# Depth profile of a bleaching resist with residual absorption

## Premises and conventions

- Depth $z\ge 0$ is measured into the resist from its top surface. Exposure starts at $t=0$.
- Light enters at normal incidence and the exposure is laterally uniform. The substrate is matched, so no wave returns from below.
- $I(z,t)$ is the intensity in the resist. $I_0>0$ is its value just below the top surface, constant in time.
- $M(z,t)$ is the remaining fraction of absorber, with $M(z,0)=1$.
- Dill parameters, constant in depth and time: $A>0$ (bleachable absorption), $B\ge 0$ (residual absorption), $C>0$ (bleaching rate per intensity).
- The absorber bleaches at a rate proportional to the local intensity and does not diffuse.

The coupled equations are

$$\frac{\partial I}{\partial z}=-I\,(AM+B),\qquad \frac{\partial M}{\partial t}=-C\,I\,M. \tag{1}$$

## Result

Define

$$G(m)=A(1-m)-B\ln m .$$

At fixed exposure time $t>0$,

$$\boxed{\;\frac{\partial \ln M}{\partial z}=G(M),\qquad M(0,t)=M_0=e^{-CI_0t}\;} \tag{2}$$

Separating variables leaves one quadrature:

$$z=\int_{M_0}^{M(z,t)}\frac{dm}{m\,G(m)} . \tag{3}$$

For $0<m<1$ both terms of $G$ are non-negative and the first is positive, so $G>0$. Near $m=1$, $G(m)\approx(A+B)(1-m)$, so the integral diverges as its upper limit tends to 1. Hence (3) fixes one value $M$ between $M_0$ and 1 for each $z\geq 0$, and $M$ rises with depth.

## Derivation 1: integrate over exposure time

**Step 1.** Integrate the bleaching law from the unexposed state:

$$\ln M(z,t)=-C\int_0^t I(z,t')\,dt' .$$

At $z=0$ this gives $M_0=e^{-CI_0t}$.

**Step 2.** Differentiate in $z$ and insert the attenuation law:

$$\frac{\partial\ln M}{\partial z}=-C\int_0^t\frac{\partial I}{\partial z}\,dt'
= A\int_0^t C I M\,dt'+B\int_0^t C I\,dt' .$$

**Step 3.** Both integrands are time derivatives, by the bleaching law:

$$CIM=-\frac{\partial M}{\partial t'},\qquad CI=-\frac{\partial\ln M}{\partial t'} .$$

**Step 4.** With $M=1$ at $t'=0$, the integrals are $1-M$ and $-\ln M$. Therefore

$$\frac{\partial\ln M}{\partial z}=A(1-M)-B\ln M ,$$

which is (2).

## Derivation 2: construct a travelling profile and prove uniqueness

**Step 1: trial form.** Equations (1) do not contain $z$ explicitly. Try a fixed shape that moves into the resist:

$$M(z,t)=f(\zeta),\qquad \zeta=z-s(t).$$

A prime on $f$ means $d/d\zeta$, and $\dot s=ds/dt$. The bleaching law gives $-\dot s f'=-CIf$, so

$$I=\frac{\dot s}{C}\,\frac{f'}{f}.$$

**Step 2: equation for the shape.** Insert this into the attenuation law and cancel $\dot s/C$:

$$(\ln f)''=-(Af+B)(\ln f)'=-Af'-B(\ln f)' .$$

One integration in $\zeta$ gives

$$(\ln f)'=K-Af-B\ln f .$$

Choose $K=A$, which makes the unexposed state $f=1$ a rest point. Then $f'=f\,G(f)$.

**Step 3: the shape covers all values between 0 and 1.** Set $f(0)=1/2$, so that

$$\zeta=\int_{1/2}^{f}\frac{dm}{m\,G(m)} .$$

The integral tends to $+\infty$ as $f\to1$, as shown under (3). For $f\to0$ put $L=-\ln m$. The magnitude of the integral is then at least $\int dL/(A+BL)$, which diverges as $L\to\infty$. So $f$ rises from 0 to 1 as $\zeta$ runs from $-\infty$ to $+\infty$.

**Step 4: boundary and initial conditions.** Define $s(t)$ for $t>0$ by

$$f(-s(t))=M_0(t)=e^{-CI_0t}.$$

Differentiate in time:

$$-\dot s\,M_0\,G(M_0)=-CI_0M_0\quad\Rightarrow\quad \dot s=\frac{CI_0}{G(M_0)} .$$

The intensity from Step 1 becomes

$$I(z,t)=I_0\,\frac{G(M)}{G(M_0)}, \tag{4}$$

which equals $I_0$ at $z=0$. As $t\to0^+$, $M_0\to1$, so $s\to-\infty$ and $M\to1$ at every depth. The trial form thus satisfies (1) and all conditions.

**Step 5: no other solution.** Any solution obeys

$$I=I_0\exp\!\Big[-\!\int_0^z(AM+B)\,dz'\Big],\qquad M=\exp\!\Big[-C\!\int_0^t I\,dt'\Big].$$

Let $\Delta$ denote the difference of two solutions. For $x,y\ge0$, $|e^{-x}-e^{-y}|\le|x-y|$. Hence

$$|\Delta I|\le I_0A\int_0^z|\Delta M|\,dz',\qquad |\Delta M|\le C\int_0^t|\Delta I|\,dt' ,$$

and together

$$|\Delta M(z,t)|\le ACI_0\int_0^t\!\!\int_0^z|\Delta M|\,dz'\,dt' .$$

Start from $|\Delta M|\le1$ and iterate $n$ times:

$$|\Delta M|\le\frac{(ACI_0\,z\,t)^n}{(n!)^2}\to0 .$$

The travelling profile is therefore the solution. Since $\partial\ln M/\partial z=f'/f=G(M)$, it obeys (2).

## Closed limits

**No residual absorption, $B=0$.** Equation (2) gives $\partial M/\partial z=AM(1-M)$, so $M/(1-M)$ grows as $e^{Az}$:

$$M=\frac{1}{1+(e^{CI_0t}-1)\,e^{-Az}} . \tag{5}$$

**No bleachable absorption, $A\to0$ with $B>0$.** Then $\partial\ln M/\partial z=-B\ln M$, so

$$M=\exp\!\big(-CI_0t\,e^{-Bz}\big),$$

which is bleaching by the intensity $I_0e^{-Bz}$.

**Effect of $B$.** At fixed $A$, $M_0$ and $z>0$, a larger $B$ raises $G$ and lowers the integrand in (3). The upper limit must rise to give the same $z$. Residual absorption leaves more absorber at depth.

## Worked case: model g-line resist

Assumed parameters: $A$ = 6000 cm⁻¹, $B$ = 500 cm⁻¹, $C$ = 15 cm²/J. Here $B<A/10$.

Exposure: $I_0$ = 0.1 W/cm² for 1 s. Film thickness: 1000 nm.

The surface exponent is $CI_0t$ = 1.50. Solving (3) for $M$ and using (4) for the intensity gives:

| Depth (nm) | $M$ | $I/I_0$ | $M$ from (5), $B=0$ |
|---|---|---|---|
| 0 | 0.223 | 1 | 0.223 |
| 500 | 0.289 | 0.903 | 0.279 |
| 1000 | 0.364 | 0.799 | 0.344 |

Check at the bottom of the film: the attenuation law requires $I/I_0=\exp[-\int_0^z(AM+B)\,dz']$. With $dz'=dm/(m\,G(m))$ the exponent becomes an integral over $m$, and its numerical value gives $I/I_0$ = 0.799, in agreement with (4).

The full profile from (3) is compared with the $B=0$ form (5) for exposures of 1 s and 3 s, with $A$ = 6000 cm⁻¹, $C$ = 15 cm²/J and $I_0$ = 0.1 W/cm² held fixed and $B$ = 500 cm⁻¹ in the full profile. The depth axis continues beyond the 1000 nm film, as for a thicker layer of the same resist. Residual absorption leaves more absorber at depth, and at the deep end of the plot the gap is wider for the longer exposure.

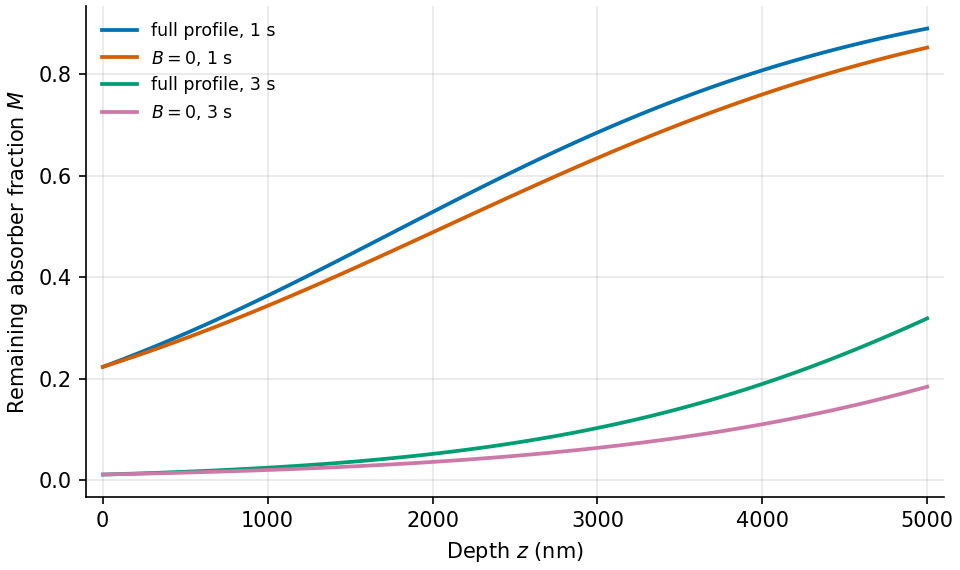

## What each route assumes

**Both routes** use one-way propagation, local first-order bleaching, constant $C$ and a uniform unexposed film with $M=1$.

**Derivation 1**

- It assumes that a solution exists, with $I$ and $\partial I/\partial z$ continuous. It then shows that this solution obeys (2).
- It does not use constancy of $A$ and $B$ in depth. For $A(z)$ and $B(z)$ the same steps give $\partial\ln M/\partial z=A(z)(1-M)-B(z)\ln M$. The separation that leads to (3) does use constant $A$ and $B$.
- It does not use constancy of the surface intensity. For a continuous $I_0(t)$ the surface value becomes $M_0=\exp[-C\int_0^tI_0\,dt']$.

**Derivation 2**

- It assumes no existence beforehand: it constructs the solution, and Step 5 removes the dependence on the trial form.
- It needs $A$ and $B$ constant in depth, because the shape must obey one equation wherever it has moved.
- It yields the intensity (4) along the way. It also shows that profiles at different exposure times are one curve $f$, displaced in depth.